# Gilbert damping of a magnetic slab from its scattering matrix

## Problem

A uniformly magnetised slab of area $A$, thickness $L$ and volume $V=AL$ lies between two normal-metal leads. The setting is a Ni$_{80}$Fe$_{20}$ slab between Cu leads.

(a) Find the energy lost by the moving magnetisation.
(b) Find the power that the moving magnetisation pumps into the leads.
(c) Equate the two and obtain the damping tensor from the scattering matrix.
(d) Evaluate it for a slab that conserves spin along the magnetisation.
(e) Separate the bulk damping from the contribution of the interfaces.
(f) Evaluate the bulk damping of a model slab.

## Premises and conventions

1. The magnetisation is $M_s\mathbf m$ with $|\mathbf m|=1$ and fixed $M_s$. The effective field $\mathbf B$ is in tesla, and $\gamma>0$.
2. The equation of motion is
$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B+\mathbf m\times(\hat\alpha\,\dot{\mathbf m}),$$
where $\hat\alpha$ is a real symmetric tensor. The damping tensor of the whole slab is $G=\gamma M_sV\hat\alpha$.
3. The magnetisation oscillates about $\mathbf m_0=\hat{\mathbf z}$. Its transverse components are
$$\delta m_i(t)=\tfrac12\left(u_ie^{-i\omega t}+u_i^*e^{i\omega t}\right),\qquad i=x,y .$$
Results are taken to second order in $u$ and to second order in $\omega$. Repeated indices $i,j$ are summed over $x,y$.
4. Electrons in the slab and leads are independent particles and scatter elastically when $\mathbf m$ is at rest. The scattering matrix $S(\mathbf m)$ is then unitary. It acts on all propagating channels of both leads, with the two spin states counted separately.
5. Both leads have the same chemical potential, which is the zero of energy, and zero temperature.
6. The motion is adiabatic: as $\omega\to0$, the amplitude for a change of energy by $\pm\hbar\omega$ tends to the corresponding Fourier component of $S(\mathbf m(t))$. This limit is smooth in energy near the Fermi level.
7. The energy given up by the magnetisation leaves through the electrons in the leads. The energy stored in the slab is periodic in time.

## (a) Energy lost by the magnetisation

The effective field does work on the magnetic moment at the rate $M_sV\,\mathbf B\cdot\dot{\mathbf m}$. To find this rate, write the equation of motion as

$$\dot{\mathbf m}=\mathbf m\times\left(-\gamma\mathbf B+\hat\alpha\dot{\mathbf m}\right).$$

A cross product is perpendicular to each of its factors. The scalar product of both sides with the bracket therefore vanishes:

$$\dot{\mathbf m}\cdot\left(-\gamma\mathbf B+\hat\alpha\dot{\mathbf m}\right)=0
\quad\Longrightarrow\quad
\gamma\,\mathbf B\cdot\dot{\mathbf m}=\dot{\mathbf m}\cdot\hat\alpha\,\dot{\mathbf m}.$$

Multiplication by $M_sV/\gamma$ gives the rate at which energy passes through the magnetisation into the damping channel:

$$P_{\rm mag}=\frac{M_sV}{\gamma}\,\dot{\mathbf m}\cdot\hat\alpha\,\dot{\mathbf m}
=\frac{1}{\gamma^2}\,\dot m_i\,G_{ij}\,\dot m_j .$$

To second order in $u$, the tensor $G$ is evaluated at $\mathbf m_0$ and the component $\dot m_z$ drops out, because $m_z=\sqrt{1-m_x^2-m_y^2}$ varies in second order. The average over a period is

$$\overline{P}_{\rm mag}=\frac{1}{\gamma^2}\,G_{ij}\,\overline{\dot m_i\dot m_j},
\qquad
\overline{\dot m_i\dot m_j}=\frac{\omega^2}{2}\,{\rm Re}(u_iu_j^*).\tag{1}$$

The second relation follows on multiplying $\dot m_i=\tfrac12(-i\omega u_ie^{-i\omega t}+i\omega u_i^*e^{i\omega t})$ by $\dot m_j$. The terms with $e^{\pm2i\omega t}$ average to zero, and the two constant terms are $\tfrac14\omega^2u_iu_j^*$ and its complex conjugate.

## (b) Power pumped into the leads

**Energy balance of the channels.** An oscillating scatterer connects an incoming state at energy $E+n\hbar\omega$ to an outgoing state at $E$, with integer $n$. Let $S(E,E+n\hbar\omega)$ be the matrix of these amplitudes, normalised to unit flux, and define

$$w(E,E+n\hbar\omega)={\rm Tr}\left[S(E,E+n\hbar\omega)\,S^\dagger(E,E+n\hbar\omega)\right].$$

Incoming states are filled according to the Fermi function $f$. The occupation of the outgoing states at $E$, summed over channels, is $\sum_nw(E,E+n\hbar\omega)f(E+n\hbar\omega)$.

Unitarity of the driven scattering problem gives $\sum_nw(E,E+n\hbar\omega)=N_c$, where $N_c$ is the number of channels. The incoming occupation $N_cf(E)$ can hence be written as $\sum_nw(E,E+n\hbar\omega)f(E)$.

Each channel carries $dE/(2\pi\hbar)$ states per unit time in the interval $dE$. Outgoing minus incoming energy flow is therefore

$$\overline P=\int\frac{dE}{2\pi\hbar}\,E\sum_nw(E,E+n\hbar\omega)\left[f(E+n\hbar\omega)-f(E)\right].\tag{2}$$

The term $n=0$ vanishes identically.

**Sideband weights.** Expand the frozen scattering matrix about $\mathbf m_0$:

$$S(\mathbf m(t))=S_0+\frac{\partial S}{\partial m_i}\,\delta m_i(t)+O(u^2).$$

The part proportional to $e^{-i\omega t}$ raises the electron energy by $\hbar\omega$ and has amplitude $\tfrac12u_i\,\partial S/\partial m_i$. The part proportional to $e^{i\omega t}$ lowers it and has amplitude $\tfrac12u_i^*\,\partial S/\partial m_i$. The weights at the Fermi level are

$$w_+=\frac{u_iu_j^*}{4}\,{\rm Tr}\left[\frac{\partial S}{\partial m_i}\frac{\partial S^\dagger}{\partial m_j}\right],\qquad
w_-=\frac{u_i^*u_j}{4}\,{\rm Tr}\left[\frac{\partial S}{\partial m_i}\frac{\partial S^\dagger}{\partial m_j}\right].$$

Amplitudes with $|n|\ge2$ are at least of order $u^2$. Their weights are of order $u^4$ and drop out.

**Energy integral.** At zero temperature $f(E)=1$ for $E<0$ and $f(E)=0$ for $E>0$.

- For $n=-1$ the electron is raised to $E$. The bracket in (2) equals $+1$ for $0<E<\hbar\omega$ and zero elsewhere.
- For $n=+1$ the electron is lowered to $E$. The bracket equals $-1$ for $-\hbar\omega<E<0$ and zero elsewhere.

Both intervals shrink to the Fermi level as $\omega\to0$, so the weights may be taken there. To second order in $\omega$,

$$\overline P=\frac{1}{2\pi\hbar}\left[w_+\int_0^{\hbar\omega}E\,dE-w_-\int_{-\hbar\omega}^0E\,dE\right]
=\frac{\hbar\omega^2}{4\pi}\,(w_++w_-).$$

The sum of the weights contains $u_iu_j^*+u_i^*u_j=2\,{\rm Re}(u_iu_j^*)$. With the average in (1),

$$\overline P=\frac{\hbar\omega^2}{8\pi}\,{\rm Re}(u_iu_j^*)\,{\rm Tr}\left[\frac{\partial S}{\partial m_i}\frac{\partial S^\dagger}{\partial m_j}\right]
=\frac{\hbar}{4\pi}\,\overline{\dot m_i\dot m_j}\;{\rm Tr}\left[\frac{\partial S}{\partial m_i}\frac{\partial S^\dagger}{\partial m_j}\right].\tag{3}$$

**Check of the prefactor.** Take one channel with $S=e^{i\varphi}$, $\varphi=u\cos\omega t$ and real $u$, independent of energy. Its Fourier components have the weights $J_n^2(u)$, with Bessel functions $J_n$. By the integral above, with $\hbar\omega$ replaced by $|n|\hbar\omega$, each one contributes $J_n^2(u)\,n^2\hbar\omega^2/(4\pi)$. Since $\sum_nn^2J_n^2(u)=u^2/2$, the power is $\hbar\omega^2u^2/(8\pi)=(\hbar/4\pi)\,\overline{\dot\varphi^2}$, in agreement with (3).

## (c) The damping tensor

By premise 7 the averages (1) and (3) are equal:

$$\frac{1}{\gamma^2}\,G_{ij}\,\overline{\dot m_i\dot m_j}
=\frac{\hbar}{4\pi}\,\overline{\dot m_i\dot m_j}\;{\rm Tr}\left[\frac{\partial S}{\partial m_i}\frac{\partial S^\dagger}{\partial m_j}\right].$$

The factor $\overline{\dot m_i\dot m_j}$ is symmetric in $i,j$, so it selects the symmetric part of the trace. Interchanging $i$ and $j$ turns the trace into its complex conjugate, because ${\rm Tr}(XY^\dagger)^*={\rm Tr}(YX^\dagger)$. The symmetric part is therefore the real part.

The equality holds for every choice of $u$. Motion along $x$, along $y$ and along the diagonal $u_x=u_y$ fixes $G_{xx}$, $G_{yy}$ and $G_{xy}$ in turn. Hence

$$\boxed{\;G_{ij}=\frac{\gamma^2\hbar}{4\pi}\,{\rm Re\,Tr}\left[\frac{\partial S}{\partial m_i}\frac{\partial S^\dagger}{\partial m_j}\right]_{E_F},\qquad
\hat\alpha_{ij}=\frac{G_{ij}}{\gamma M_sV}\;}\tag{4}$$

The derivatives are taken along the two directions perpendicular to $\mathbf m_0$.

## (d) Slab that conserves spin along $\mathbf m$

Suppose that electrons with spin along $+\mathbf m$ and $-\mathbf m$ scatter independently, with unitary matrices $s_\uparrow$ and $s_\downarrow$ that do not depend on the direction of $\mathbf m$. These matrices act on the $N$ orbital channels of both leads together. With the Pauli matrices $\boldsymbol\sigma$,

$$S(\mathbf m)=\tfrac12(1+\mathbf m\cdot\boldsymbol\sigma)\,s_\uparrow+\tfrac12(1-\mathbf m\cdot\boldsymbol\sigma)\,s_\downarrow,
\qquad
\frac{\partial S}{\partial m_i}=\tfrac12\,\sigma_i\,(s_\uparrow-s_\downarrow).$$

The spin trace is ${\rm Tr}(\sigma_i\sigma_j)=2\delta_{ij}$. Unitarity gives ${\rm Tr}(s_\uparrow s_\uparrow^\dagger)={\rm Tr}(s_\downarrow s_\downarrow^\dagger)=N$. Therefore

$${\rm Re\,Tr}\left[\frac{\partial S}{\partial m_i}\frac{\partial S^\dagger}{\partial m_j}\right]
=\frac{\delta_{ij}}2\,{\rm Tr}\left[(s_\uparrow-s_\downarrow)(s_\uparrow-s_\downarrow)^\dagger\right]
=\delta_{ij}\left[N-{\rm Re\,Tr}(s_\uparrow s_\downarrow^\dagger)\right].$$

By the Cauchy–Schwarz inequality $|{\rm Tr}(s_\uparrow s_\downarrow^\dagger)|\le N$, so the right-hand side lies between $0$ and $2N$ for $i=j$. The number $N$ is set by the leads and does not grow with $L$. In this case $G/L\to0$ as $L\to\infty$: the slab has no bulk damping, and what remains at finite $L$ is the loss of spin into the leads.

## (e) Bulk damping

**Origin of a linear term.** When $S$ depends on $\mathbf m$ in other ways, for example through spin–orbit coupling, the trace can grow with thickness. A chain of $n$ slices without reflection shows how. Its transmission matrix in one direction is $U=U_nU_{n-1}\cdots U_1$, with unitary factors. Consider one transverse direction $i$ and define the Hermitian matrices

$$K_k=-i\,\frac{\partial U_k}{\partial m_i}\,U_k^\dagger .$$

The product rule gives

$$\frac{\partial U}{\partial m_i}U^\dagger=i\sum_kW_kK_kW_k^\dagger,\qquad W_k=U_n\cdots U_{k+1},\quad W_n=1 .$$

Inserting $U^\dagger U=1$ into the trace then yields

$${\rm Tr}\left[\frac{\partial U}{\partial m_i}\frac{\partial U^\dagger}{\partial m_i}\right]
=\sum_k{\rm Tr}\,K_k^2+2\sum_{j>k}{\rm Tr}\left[K_jQ_{jk}K_kQ_{jk}^\dagger\right],\qquad Q_{jk}=U_j\cdots U_{k+1}.$$

Let the slices be statistically independent and identically distributed, with $\langle K_k\rangle=0$. The matrices $K_j$ and $Q_{jk}$ do not contain slice $k$, so averaging over that slice removes every cross term. What remains is $n\langle{\rm Tr}K_1^2\rangle$, which is proportional to the length. The opposite direction of propagation adds a term of the same form.

**Separation for the slab.** For a slab with reflecting interfaces, take as a further premise that the disorder-averaged trace per area is linear in the range of thickness used. For one transverse direction,

$$\tau(L)\equiv\frac1A\left\langle{\rm Re\,Tr}\left[\frac{\partial S}{\partial m_x}\frac{\partial S^\dagger}{\partial m_x}\right]\right\rangle=\tau_0+\tau'L .$$

The slab is also taken as isotropic about $\mathbf m_0$, so that $\hat\alpha_{ij}=\alpha\,\delta_{ij}$. Equation (4) with $V=AL$ becomes

$$\alpha(L)=\frac{\gamma\hbar}{4\pi M_s}\,\frac{\tau(L)}{L}
=\underbrace{\frac{\gamma\hbar\,\tau'}{4\pi M_s}}_{\alpha_{\rm bulk}}+\frac{\gamma\hbar\,\tau_0}{4\pi M_sL}.\tag{5}$$

The part of $G$ linear in $L$ gives a damping independent of thickness, which is the bulk damping. The constant part of $G$ belongs to the interfaces, and its share of $\alpha$ falls as $1/L$.

## (f) Numerical illustration

The slab is a model of the setting's kind, a ferromagnetic film between metallic leads. All its parameters are assumed, and the results belong to this model.

| Assumed quantity | Value |
|---|---|
| $g$-factor, with $\gamma=g\mu_B/\hbar$ | 2 |
| $M_s$ | 8 × 10⁵ A/m |
| thicknesses $L_1$, $L_2$ | 10 nm, 30 nm |
| $\tau(L_1)$, $\tau(L_2)$ | 58 nm$^{-2}$, 112 nm$^{-2}$ |

**Slope and intercept.** The two thicknesses give

$$\tau'=\frac{\tau(L_2)-\tau(L_1)}{L_2-L_1},\qquad \tau_0=\tau(L_1)-\tau'L_1 .$$

The values are $\tau'=$ 2.70 nm$^{-3}$ and $\tau_0=$ 31.0 nm$^{-2}$.

**Bulk damping.** Since $\gamma\hbar=g\mu_B$, equation (5) gives

$$\alpha_{\rm bulk}=\frac{g\mu_B\,\tau'}{4\pi M_s},$$

which evaluates to $\alpha_{\rm bulk}=$ **0.00498**.

**Damping of the two slabs.** The total damping is $\alpha(L_1)=$ 0.0107 and $\alpha(L_2)=$ 0.00689. At $L_1$ the interface term is 0.00572, which exceeds the bulk term; at $L_2$ it is 0.00191, which is below the bulk term. The two terms are equal at $L=\tau_0/\tau'=$ 11.5 nm.

How thick must the slab be for the bulk to contribute more to the damping than the interfaces? The plot shows $\alpha(L)$ from equation (5) and its two terms between $L_1$ and $L_2$, with $g$, $M_s$, $\tau'$ and $\tau_0$ held at the values above. The interface term falls below the constant bulk term at 11.5 nm, but at $L_2$ it still makes up 28 % of the total.

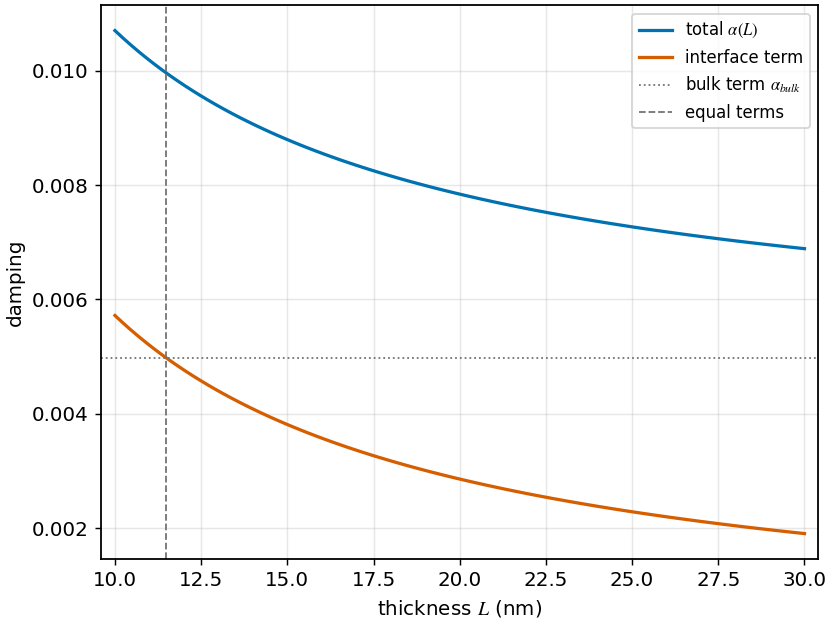

